# Shear and the merging of Δ minima near X in a tensile Si–C alloy layer on Si(110)

I take the conduction-band minima on the cubic $z$ axis. The wave vector $q$ runs along [001] and is measured from X, which lies at $(2\pi/a_c)(0,0,1)$, where $a_c$ is the cubic lattice constant. The transverse wave vector is zero throughout, so "minimum" means a minimum along this line.

The points $(2\pi/a_c)(0,0,1)$ and $(2\pi/a_c)(0,0,-1)$ differ by the reciprocal-lattice vector $(2\pi/a_c)(0,0,2)$. A minimum at $q=+k_0$, just beyond X, is therefore the same state as the minimum on the negative $z$ axis at distance $2\pi/a_c-k_0$ from Γ. The two minima at $q=\pm k_0$ are the two opposite valleys of one axis, and I call them the $z$ pair.

My conventions are:

- $e_{ij}$ is the tensor strain, so $e_{xy}$ is half the engineering shear angle. Tension is positive.
- $m_l$ is the longitudinal mass of the unsheared valley, and $A=\hbar^2/m_l$.
- The shear coupling is $d=D\,e_{xy}$ with $D>0$.
- $W=Ak_0^2$ is the energy scale of the model.

## Problem 1. The two bands without and with coupling

Two states are degenerate at X without shear. Along $q$ they have opposite slopes and the same curvature, and shear couples them by a real constant $d$. In the basis of these states I take

$$H(q)=\begin{pmatrix}\tfrac12Aq^2+Ak_0q & d\\ d & \tfrac12Aq^2-Ak_0q\end{pmatrix}.$$

The energy zero is the unsheared level at X. Strain shifts common to both states are left out until Problem 5. Find the bands, the unsheared minima and the splitting at X.

**Solution.** The characteristic equation is

$$\left(E-\tfrac12Aq^2\right)^2=A^2k_0^2q^2+d^2,$$

so the bands are

$$E_\pm(q)=\tfrac12Aq^2\pm\sqrt{A^2k_0^2q^2+d^2}.$$

For $d=0$ the lower band becomes

$$E_-(q)=\tfrac12Aq^2-Ak_0|q|=\tfrac12A(|q|-k_0)^2-\tfrac12W.$$

Its minima lie at $q=\pm k_0$, at energy $-W/2$. Their curvature is $A=\hbar^2/m_l$, which agrees with the definition of $m_l$.

At $q=0$ the bands lie at $\pm|d|$. Shear thus splits the level at X by $2|d|$. The splitting is linear in the shear, whereas the next problem shows that the valley energy first responds quadratically.

## Problem 2. Energy and position of the minima under shear

Find the lowest energy of $E_-(q)$ for every $d$, and the distance of the minima from X.

**Solution.** I replace $q$ by the square root itself,

$$S=\sqrt{A^2k_0^2q^2+d^2},\qquad S\ge|d|.$$

Then $q^2=(S^2-d^2)/(A^2k_0^2)$, and the lower band is

$$E_-=\frac{S^2-d^2}{2W}-S.$$

Completing the square gives

$$E_-=\frac{(S-W)^2}{2W}-\frac W2-\frac{d^2}{2W}.$$

The minimum is now a question of whether $S=W$ can be reached.

**Case $|d|\le W$.** The value $S=W$ is allowed, and the square vanishes there. The energy is

$$E_{\min}=-\frac W2-\frac{d^2}{2W}.$$

The condition $A^2k_0^2q^2=W^2-d^2$ gives the distance from X,

$$q_m=k_0\sqrt{1-\frac{d^2}{(Ak_0^2)^2}}.$$

**Case $|d|\ge W$.** Every allowed $S$ is at least $W$, so the square is smallest at the lower end $S=|d|$. This end is $q=0$, and the energy there is $-|d|$.

I define the fall $F$ as the unsheared minimum energy $-W/2$ minus the sheared one. The two cases give

$$F=\begin{cases}\dfrac{d^2}{2Ak_0^2}, & |d|\le Ak_0^2,\\ |d|-\dfrac{Ak_0^2}{2}, & |d|\ge Ak_0^2.\end{cases}$$

The pair merges at X when $|d|=Ak_0^2$. The sign of the shear has no influence on $F$ or on $q_m$.

## Problem 3. What changes at the merging point

Find the barrier between the two minima, the longitudinal mass at the minimum, and the shape of the band at $|d|=W$. Check that the fall is continuous there.

**Solution.** For $|d|\le W$ the top of the barrier is at X, where the lower band has energy $-|d|$. The barrier height measured from the minima is

$$B=-|d|+\frac W2+\frac{d^2}{2W}=\frac{(W-|d|)^2}{2W}.$$

It vanishes quadratically as the minima meet.

Two derivatives of the lower band give

$$E_-''=A-\frac{A^2k_0^2}{S}+\frac{A^4k_0^4q^2}{S^3}=A-\frac{A^2k_0^2d^2}{S^3},$$

where I used $A^2k_0^2q^2=S^2-d^2$. Before merging, $S=W$ at the minimum, and so

$$E_-''(q_m)=A\left(1-\frac{d^2}{W^2}\right),\qquad m_l^*=\frac{m_l}{1-d^2/W^2}.$$

The longitudinal mass grows with shear and diverges at merging. Beyond merging, $S=|d|$ at $q=0$, and the curvature is

$$E_-''(0)=A\left(1-\frac{W}{|d|}\right).$$

It is positive for $|d|>W$, which confirms a single minimum at X.

At $|d|=W$ the quadratic term is absent. Expansion of the square root gives

$$E_-(q)=-W+\frac{A}{8k_0^2}q^4+O(q^6),$$

so the merged minimum is quartic at this one value of the shear.

At $|d|=W$ both formulas for the fall give $W/2$. Their derivatives with respect to $|d|$, namely $|d|/W$ and 1, are both 1 there. The second derivative jumps from $1/W$ to zero. The fall is therefore continuous with a continuous slope, and its quadratic law passes into a linear one.

## Problem 4. The shear in a coherent layer on a (110) surface

A cubic layer is held coherently on a (110) substrate. Its in-plane strain is $e_\parallel$ in every in-plane direction, and its surface is free of traction. Find $e_{xy}$ in the cubic axes from linear elasticity.

**Solution.** The surface normal is $\mathbf n=(1,1,0)/\sqrt2$. I try a strain whose departure from $e_\parallel$ lies along the normal,

$$e_{ij}=e_\parallel\delta_{ij}+2s\,n_in_j.$$

Its components are

$$e_{xx}=e_{yy}=e_\parallel+s,\qquad e_{zz}=e_\parallel,\qquad e_{xy}=s,\qquad e_{yz}=e_{zx}=0.$$

The strain along the normal is $e_\perp=e_\parallel+2s$.

The $x$ and $y$ components of the surface traction are equal, because $\sigma_{xx}=\sigma_{yy}$. The $z$ component vanishes, because $\sigma_{yz}=\sigma_{zx}=0$. One condition is left, $\sigma_{xx}+\sigma_{xy}=0$, or

$$(C_{11}+C_{12})(e_\parallel+s)+C_{12}e_\parallel+2C_{44}s=0.$$

It gives

$$e_{xy}=s=-g\,e_\parallel,\qquad g=\frac{C_{11}+2C_{12}}{C_{11}+C_{12}+2C_{44}}.$$

The traction-free state minimises the elastic energy at fixed in-plane strain. For a stable crystal this energy is a positive definite quadratic form, so its minimum is unique and the trial strain is the solution.

Stability requires $C_{11}+2C_{12}>0$, $C_{11}>C_{12}$ and $C_{44}>0$. The first two conditions imply $C_{11}+C_{12}>0$, since $3(C_{11}+C_{12})=2(C_{11}+2C_{12})+(C_{11}-C_{12})$. Hence $g>0$, and a tensile layer has negative $e_{xy}$.

The pairs on the $x$ and $y$ axes follow from the $z$ pair by cyclic exchange of axes. Their shear couplings are $De_{yz}$ and $De_{zx}$, which are zero here. On this surface the shear acts on the $z$ pair alone.

## Problem 5. Does the fall make the $z$ pair lowest?

I now restore the strain shift common to both states of a pair. For a pair on axis $i$ it is $\Xi_d(e_{xx}+e_{yy}+e_{zz})+\Xi_ue_{ii}$. Let the layer be tensile and let $D/2<\Xi_u<D$. Find the energy $G$ of the $z$ pair relative to the $x$ and $y$ pairs, and the shear at which the order reverses.

**Solution.** The $\Xi_d$ term cancels in the difference. The strain of Problem 4 gives a common-shift difference of

$$\Xi_u(e_{zz}-e_{xx})=-\Xi_ue_{xy}=\Xi_u|e_{xy}|.$$

This raises the $z$ pair, while the coupling lowers it by $F$. The sum is

$$G=\Xi_u|e_{xy}|-F.$$

With $\eta=|d|/W$ and $r=\Xi_u/D$, the two ranges are

$$\frac GW=\begin{cases}r\eta-\tfrac12\eta^2, & \eta\le1,\\ (r-1)\eta+\tfrac12, & \eta\ge1.\end{cases}$$

For $0<\eta\le1$ I write the first line as $\eta(r-\eta/2)$. Since $r>1/2$, it is positive, and the $z$ pair stays above the others up to merging.

Beyond merging $G$ decreases linearly, because $r<1$. It reaches zero at

$$\eta_c=\frac{1}{2(1-r)},\qquad |e_{xy}|_c=\frac{Ak_0^2}{2(D-\Xi_u)}.$$

The premise $r>1/2$ makes $\eta_c>1$. The $z$ pair has thus already merged at X when it becomes lowest.

## Problem 6. A tensile Si$_{1-c}$C$_c$ layer on Si(110)

The carbon fraction is $c=$ 1 %, all of it substitutional, and the layer is coherent with the silicon substrate. Find the shear, the fall of the $z$ pair, its new distance from X and its position relative to the other pairs. Then find the carbon fraction at which the model pair merges.

**Solution.** I treat the alloy as a uniform cubic model crystal to which the two-band description applies. The layer is assigned the elastic constants of silicon, for which I use the compiled values listed by Oses (2018): $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| misfit strain per carbon fraction, $b=e_\parallel/c$ | 0.35 |
| longitudinal mass, $m_l/m_e$ | 0.9 |
| unsheared distance from X, $k_0$ | 1.7 nm⁻¹ |
| shear deformation potential, $D$ | 14 eV |
| uniaxial deformation potential, $\Xi_u$ | 9 eV |

**Strain.** The in-plane strain is $e_\parallel=bc=$ 0.350 %. The elastic factor is $g=$ 0.755, so

$$e_{xy}=-g\,bc$$

has the value −0.264 %. The strain along the normal, $e_\perp=e_\parallel+2e_{xy}$, is −0.179 %.

**Regime.** The coupling is $d=De_{xy}=$ −37.0 meV. The merging scale is $W=\hbar^2k_0^2/m_l=$ 245 meV. Their ratio is $|d|/W=$ 0.151, which is below 1, so the quadratic law applies.

**Shear-induced change.** The formulas of Problems 2 and 3 give:

| Quantity for the $z$ pair | Value |
|---|---|
| fall, $F=d^2/(2W)$ | 2.80 meV |
| distance from X, $q_m$ | 1.68 nm⁻¹ |
| ratio $q_m/k_0$ | 0.9885 |
| mass ratio $m_l^*/m_l$ | 1.023 |
| barrier at X, $B$ | 88.1 meV |

**Order of the pairs.** The assumed potentials satisfy $D/2<\Xi_u<D$, so Problem 5 applies. The common shift raises the $z$ pair by $\Xi_u|e_{xy}|=$ 23.8 meV relative to the $x$ and $y$ pairs. After subtraction of the fall, it remains $G=$ 21.0 meV above them. The lowest minima of this model layer are therefore the four on the $x$ and $y$ axes, which the shear leaves at their unsheared distance $k_0$ from X.

**Merging.** I keep $e_\parallel=bc$, linear elasticity and all parameters fixed as $c$ increases. The condition $Dgbc=W$ then gives

$$c_m=\frac{\hbar^2k_0^2}{m_lDgb},$$

which is 6.61 %. The $z$ pair becomes lowest at the larger fraction

$$c_c=\frac{\hbar^2k_0^2}{2m_l(D-\Xi_u)gb},$$

which is 9.26 %. Both fractions are results of the linear model with its assumed parameters.

The carbon fraction $c$ is varied in the plot, which compares the common shift $\Xi_u|e_{xy}|$ that raises the $z$ pair with the fall $F$ that lowers it; the elastic constants and the tabulated parameters are held fixed. The fall grows quadratically up to $c_m=$ 6.61 % and linearly beyond it. It overtakes the shift only at $c_c=$ 9.26 %, when the pair has already merged at X.

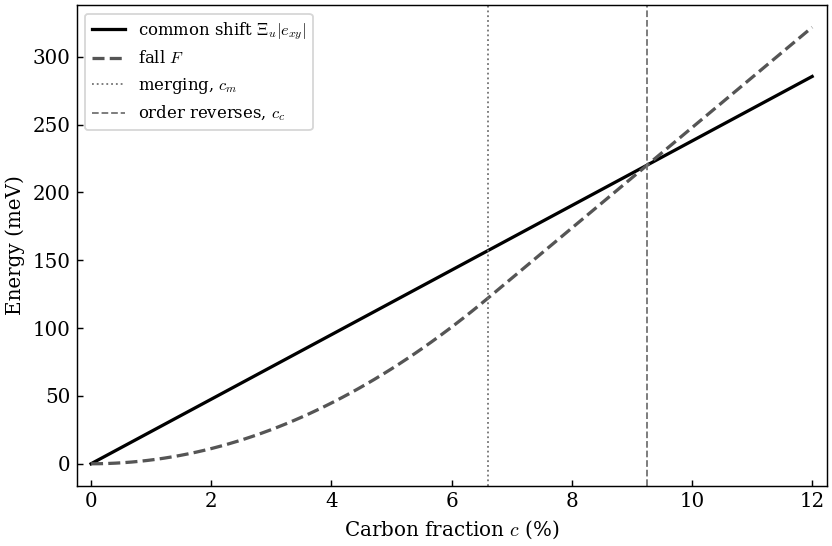

At the given carbon fraction the $z$ pair thus remains two separate minima. Shear lowers them by $d^2/(2Ak_0^2)=$ 2.80 meV and moves each toward X by 0.0196 nm⁻¹.